SOLUTION KEY: TEMPERATURE RISE UNDER A SCANNED GAUSSIAN LASER SPOT

Question. A continuous green laser beam with a Gaussian profile is scanned over the flat surface of a thick germanium crystal without melting it. Derive the steady temperature rise in the frame of the beam as a single integral, verify it, and evaluate it for a 10 µm spot scanned at 0.1 m/s.

(a) Premises and conventions [3 marks]

1. The solid fills z ≥ 0. Its thermal conductivity k, heat capacity per volume ρc and diffusivity D = k/(ρc) are constants. Heat moves by conduction, and there is no phase change.

2. The surface z = 0 loses no heat to the surroundings. A constant fraction A of the laser power P is absorbed in the plane z = 0.

3. The beam centre moves along +X at constant speed v > 0. Laboratory coordinates are (X, y, z), and τ is laboratory time. The beam is switched on at τ = 0, when the solid is at the uniform temperature T₀, and its centre is at X = vτ.

4. The length w is the 1/e radius of the intensity, and the spot size is the 1/e diameter 2w. The absorbed power per area is

   q(X, y, τ) = [AP/(πw²)] exp{−[(X − vτ)² + y²]/w²}.

Its integral over the surface is AP.

5. The beam-frame coordinate is x = X − vτ, so x > 0 lies ahead of the beam and x < 0 behind it. The rise is ΔT = T − T₀.

The problem to solve is ∂ΔT/∂τ = D∇²ΔT for z > 0, with −k ∂ΔT/∂z = q at z = 0, ΔT = 0 at τ = 0, and ΔT → 0 far from the beam.

(b) Response to one pulse of heat [3 marks]

Define the one-dimensional kernel

   g(x, t) = exp[−x²/(4Dt)]/√(4πDt),   t > 0.

Direct differentiation gives

   ∂g/∂t = g [x²/(4Dt²) − 1/(2t)],
   ∂²g/∂x² = g [x²/(4D²t²) − 1/(2Dt)].

Hence ∂g/∂t = D ∂²g/∂x². The integral of g over all x is 1, and g contracts onto x = 0 as t → 0.

Let an energy E be deposited at the surface point (X′, y′, 0), and let t be the time elapsed since then. The resulting rise is

   (E/ρc) g(X − X′, t) g(y − y′, t) · 2g(z, t).

This expression is justified by four properties:

• The product satisfies the three-dimensional heat equation, because each factor satisfies its one-dimensional equation.
• Its z-derivative vanishes at z = 0 for t > 0, because g is even in z. No heat leaves through the surface.
• The factor 2 makes the integral of 2g(z, t) over z ≥ 0 equal to 1, so the stored energy is E.
• The heat is concentrated at the point of deposition as t → 0.

The factor for depth is therefore

   2g(z, t) = exp[−z²/(4Dt)]/√(πDt).

(c) Spreading of the Gaussian spot [3 marks]

The heat equation is linear, so the responses to all surface elements add. The Gaussian spot and the kernel both factorise in the two lateral directions. For one direction the required integral is

   J(X) = ∫ dX′ exp(−X′²/w²)/(√π w) · exp[−(X − X′)²/(4Dt)]/√(4πDt),

taken over all X′. Put a = 1/w² and b = 1/(4Dt). Completing the square gives

   aX′² + b(X − X′)² = (a + b)[X′ − bX/(a + b)]² + abX²/(a + b).

The integral over X′ contributes √[π/(a + b)], and the prefactor of the integrand is √(ab)/π. Therefore

   J(X) = √{ab/[π(a + b)]} exp[−abX²/(a + b)].

Since ab/(a + b) = 1/(1/a + 1/b) = 1/(w² + 4Dt),

   J(X) = exp[−X²/(w² + 4Dt)]/√[π(w² + 4Dt)].

The squared radius thus grows from w² to w² + 4Dt. The product of the two lateral factors has the prefactor 1/[π(w² + 4Dt)].

(d) Moving beam and steady state [3 marks]

Consider the heat deposited at the earlier time τ − t. The beam centre was then at X = v(τ − t). The distance from that centre to the observation point, measured along X, is

   X − v(τ − t) = x + vt.

The energy absorbed during an interval dt is AP dt. Adding the contributions of all ages from 0 to τ gives

   ΔT = (AP/ρc) ∫₀^τ G dt,

   G = exp{−[(x + vt)² + y²]/(w² + 4Dt) − z²/(4Dt)} / [π(w² + 4Dt)√(πDt)].

The integrand is positive. It is bounded by a constant times t^(−1/2) at small t and by a constant times t^(−3/2) at large t, so the integral converges as τ → ∞. At a fixed point of the beam frame the rise increases towards the steady value

   ΔT(x, y, z) = (AP/ρc) ∫₀^∞ exp{−[(x + vt)² + y²]/(w² + 4Dt) − z²/(4Dt)} / [π(w² + 4Dt)√(πDt)] dt.      (1)

This is the required single-integral solution.

(e) Verification [3 marks]

Heat equation. A profile that is steady in the beam frame has ∂ΔT/∂τ = −v ∂ΔT/∂x at fixed X. It must therefore satisfy D∇²ΔT + v ∂ΔT/∂x = 0. The integrand depends on t through the spreading, which obeys the heat equation, and through the shift x + vt. Hence

   ∂G/∂t = D∇²G + v ∂G/∂x.

Integrating over t from 0 to ∞ leaves the difference of the end values of G. For z > 0 both end values are zero, so equation (1) satisfies the steady equation.

Surface flux. Write h(t) for the lateral part of G, that is

   h(t) = exp{−[(x + vt)² + y²]/(w² + 4Dt)}/[π(w² + 4Dt)].

With k/(ρc) = D, differentiation of (1) for z > 0 gives

   −k ∂ΔT/∂z = AP ∫₀^∞ {z/[2t√(πDt)]} exp[−z²/(4Dt)] h(t) dt.

The substitution s = z/√(4Dt) turns this into

   −k ∂ΔT/∂z = AP (2/√π) ∫₀^∞ exp(−s²) h(z²/(4Ds²)) ds.

The function h is bounded and continuous, so the limit z → 0 may be taken inside the integral. The remaining Gaussian integral equals √π/2, and the flux becomes AP h(0) = [AP/(πw²)] exp[−(x² + y²)/w²]. This is the absorbed power density of premise 4.

(f) Form for evaluation, and consequences [3 marks]

Substitute t = w² tan²φ/(4D), with 0 < φ < π/2. Then

   w² + 4Dt = w²/cos²φ,
   √(πDt) = √π w tan φ/2,
   dt = w² tan φ dφ/(2D cos²φ).

Define the scale ΔT_s and the speed parameter p by

   ΔT_s = AP/(2√π k w),   p = vw/(4D).

Equation (1) becomes

   ΔT = ΔT_s (2/π) ∫₀^(π/2) exp{−[(x/w + p tan²φ)² + (y/w)²] cos²φ − (z/w)² cot²φ} dφ.      (2)

Upper bound. The exponent in (2) is nowhere positive, so ΔT ≤ ΔT_s at every point and every speed. For v = 0 the exponent vanishes at x = y = z = 0, so ΔT_s is the central rise of a stationary beam. A sufficient condition for no melting is T₀ + ΔT_s < T_m, where T_m is the melting temperature.

Position of the maximum. For every t the integrand of (1) is largest at y = z = 0, so the maximum lies on the scan line at the surface. There, the x-derivative of the integrand carries the factor −2(x + vt)/(w² + 4Dt), which is negative for x ≥ 0 and t > 0. The rise therefore falls with x from the beam centre onwards, and its maximum lies behind the centre.

The position of the maximum derived here is visible in the plot of ΔT/ΔT_s from equation (2) against x/w on the scan line, y = z = 0, for four values of the speed parameter p. The stationary profile is symmetric about the beam centre, whereas each moving beam has its maximum at x < 0. The maximum is lower for larger p, and the rise ahead of the beam shrinks.

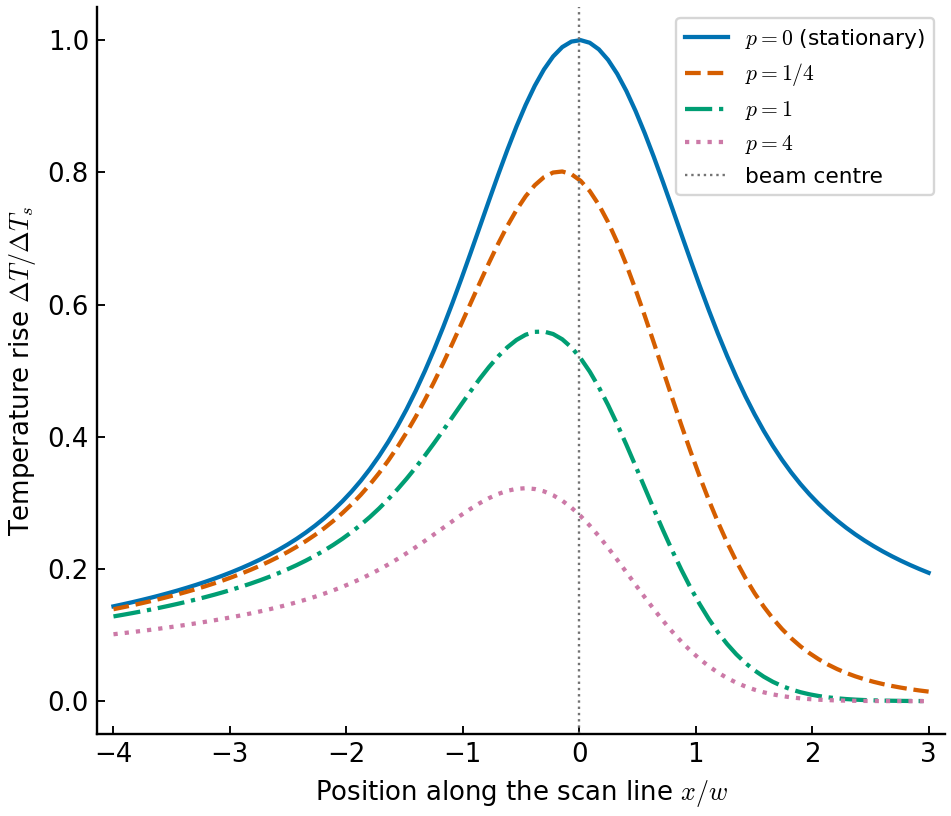

Slow scan. Let θ₀ = ΔT(0, 0, 0)/ΔT_s. With u = tan φ, equation (2) gives

   1 − θ₀ = (2/π) ∫₀^∞ {1 − exp[−p²u⁴/(1 + u²)]}/(1 + u²) du.

Setting u = s/p gives

   1 − θ₀ = (2p/π) ∫₀^∞ {1 − exp[−s⁴/(p² + s²)]}/(p² + s²) ds.

The integrand is bounded by the smaller of 1 and 1/s², which is integrable, so p → 0 may be taken inside the integral. Integration by parts then gives

   ∫₀^∞ [1 − exp(−s²)]/s² ds = 2 ∫₀^∞ exp(−s²) ds = √π.

To first order in p,

   θ₀ = 1 − 2p/√π.      (3)

(g) Numerical illustration [2 marks]

Data. The spot has 2w = 10 µm, so w = 5 µm. The speed is v = 0.1 m/s, the laser power is P = 1 W, and the initial temperature is T₀ = 300 K. The conductivity of germanium is k = 58 W/(m K) (compiled value, Ioffe Institute, temperature not stated). The model further uses an assumed absorbed fraction A = 0.5, an assumed heat capacity per volume ρc = 1.7 × 10⁶ J/(m³ K) and an assumed melting temperature T_m = 1200 K. The temperatures below are results of this model.

Diffusivity and speed parameter:

   D = k/(ρc) = 0.341 cm²/s,
   p = vw/(4D) = 0.00366.

Stationary-beam scale:

   ΔT_s = AP/(2√π k w) = 486.4 K.

The bound on the surface temperature is T₀ + ΔT_s = 786.4 K. It lies below the assumed T_m, so the model solid does not melt.

Numerical integration of (2) at y = z = 0 gives:

   x = +w (ahead):    ΔT = 310.3 K
   x = 0 (centre):    ΔT = 484.4 K
   x = −w (behind):   ΔT = 313.1 K

The point behind the beam is hotter than the point the same distance ahead, as the sign of vt in (1) requires. Motion lowers the central rise by 2.00 K from its stationary value. The first-order formula (3) gives a central rise of 484.4 K.

Answer: the steady rise at the beam centre is 484.4 K, which corresponds to a surface temperature of 784.4 K.